Dear Clara,

The stiffness of your copper film can be found from surface-wave velocities if its thickness and density are known. These readings are made up for the exercise and rounded: phase velocity $v$ at fixed wavelength $\Lambda$, along [100] on Si(001).

| $\Lambda$ (µm) | $v$ (m/s) |
|---|---|
| 24 | 4896 |
| 12 | 4875 |
| 8 | 4853 |
| 6 | 4833 |

Each velocity has an independent standard error of 1 m/s. The thickness is $d$ = 20 ± 0.4 nm. I assume a bonded, isotropic film of density $\rho$ = 8900 kg/m³, with an assumed standard error of 1%. Wanted are the bare-silicon velocity $v_0$ and the film modulus $E_2$.

**The film's effect**

Let $z$ point along propagation and $y$ into the silicon. $U_z,U_y$ are complex peak particle velocities at the surface, $W$ is the mean wave energy per area, and $P=v_0W$ is the mean power per width. The bare wave has mean kinetic and strain energies $W/2$ each. At fixed $k=2\pi/\Lambda$, Rayleigh's principle therefore gives $\delta v/v_0=(\delta V-\delta T)/W$, where $\delta V,\delta T$ are the film's mean strain and kinetic energies in the bare motion.

The thin film follows the surface strain, of amplitude $|U_z|/v_0$, with its normal stress relaxed to zero. Its modulus is then $E_2=4\mu(\lambda+\mu)/(\lambda+2\mu)$, with $\lambda,\mu$ its Lamé constants. To first order in $kd$,

$$\frac{\delta v}{v_0}=-\frac{v_0d}{4P}\left[\rho\left(|U_z|^2+|U_y|^2\right)-\frac{E_2}{v_0^2}|U_z|^2\right].$$

**The silicon wave**

Write $X=\rho_{\rm Si}v_0^2$ and $\eta=ky$. The displacements are $u_z=f\,e^{i(kz-\omega t)}$ and $u_y=ig\,e^{i(kz-\omega t)}$, with

$$f=\mathrm{Im}(Ae^{-q\eta}),\quad g=\mathrm{Im}(Abe^{-q\eta}),$$
$$b=\frac{C_{11}-X-C_{44}q^2}{(C_{12}+C_{44})q},\quad A=\overline{q+b}.$$

The equations of motion require

$$C_{11}C_{44}q^4+\left[(C_{12}+C_{44})^2-C_{11}(C_{11}-X)-C_{44}(C_{44}-X)\right]q^2+(C_{11}-X)(C_{44}-X)=0,$$

and $q$ is the root with positive real and imaginary parts. This $A$ removes the surface shear stress. Removing the normal stress, $\mathrm{Im}[A(C_{12}-C_{11}qb)]=0$, fixes $X$.

With $C_{11},C_{12},C_{44}$ = 165.64, 63.94, 79.51 GPa (compiled values, Oses 2018), $X$ = 56.3 GPa. Further,

$$r=\frac{g(0)^2}{f(0)^2},\qquad J=\frac{1}{f(0)^2}\int_0^\infty(f^2+g^2)\,d\eta$$

are 1.50 and 4.32. Since $W=\rho_{\rm Si}J|U_z|^2/(2k)$,

$$v=v_0-Bk,\qquad B=\frac{v_0d}{2JX}\left[\rho v_0^2(1+r)-E_2\right].$$

The density of silicon has dropped out.

**Inversion**

With bars for means over the four readings and $K=\sum(k_i-\bar k)^2$, least squares gives

$$B=-\frac1K\sum(k_i-\bar k)v_i,\qquad v_0=\bar v+B\bar k.$$

Hence $v_0$ = 4917 ± 1.2 m/s. Solving for the modulus,

$$E_2=M-N,\quad M=\rho v_0^2(1+r),\quad N=\frac{2JXB}{v_0d},$$

so $E_2$ = 539 − 399 = 140 GPa.

The four readings, all for the film of thickness 20 nm, are compared with the fitted line $v_0-Bk$ and with the bare-silicon velocity $v_0$. They follow the line closely, and its extrapolation to $k=0$ gives $v_0$. The film's lowering of the velocity grows in proportion to $k$ and reaches 84 m/s on the line at the shortest wavelength.

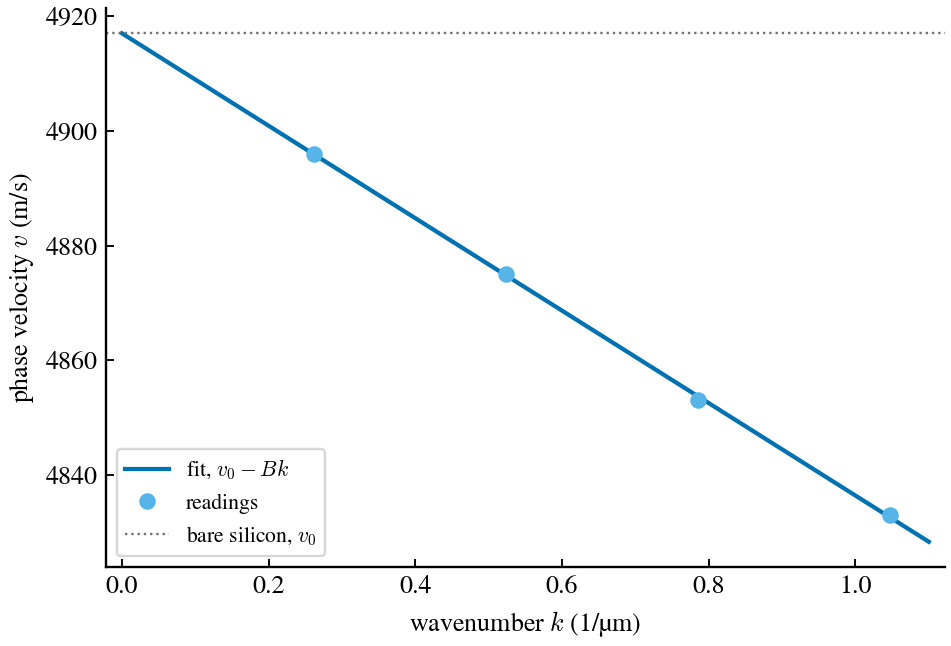

**Errors**

Differentiation at fixed silicon constants gives

$$dE_2=G\,dv_0-\frac NB\,dB+N\frac{dd}{d}+M\frac{d\rho}{\rho},\quad G=\frac{2M+N}{v_0}.$$

Insert $dv_0=d\bar v+\bar k\,dB$. The errors of $\bar v$ and $B$ are uncorrelated, with variances $\sigma_v^2/4$ and $\sigma_v^2/K$. For independent errors in $d$ and $\rho$,

$$\sigma_E^2=\frac{G^2\sigma_v^2}{4}+\left(\frac NB-G\bar k\right)^2\frac{\sigma_v^2}{K}+\left(N\frac{\sigma_d}{d}\right)^2+\left(M\frac{\sigma_\rho}{\rho}\right)^2.$$

Velocities contribute 8.1 GPa, thickness 8.0 GPa and density 5.4 GPa. The model film therefore has $E_2$ = 140 ± 13 GPa. Because $E_2$ is a difference of two larger terms, a relative density error reaches it multiplied by $M/E_2$ = 3.9, and a relative thickness error by $N/E_2$ = 2.9.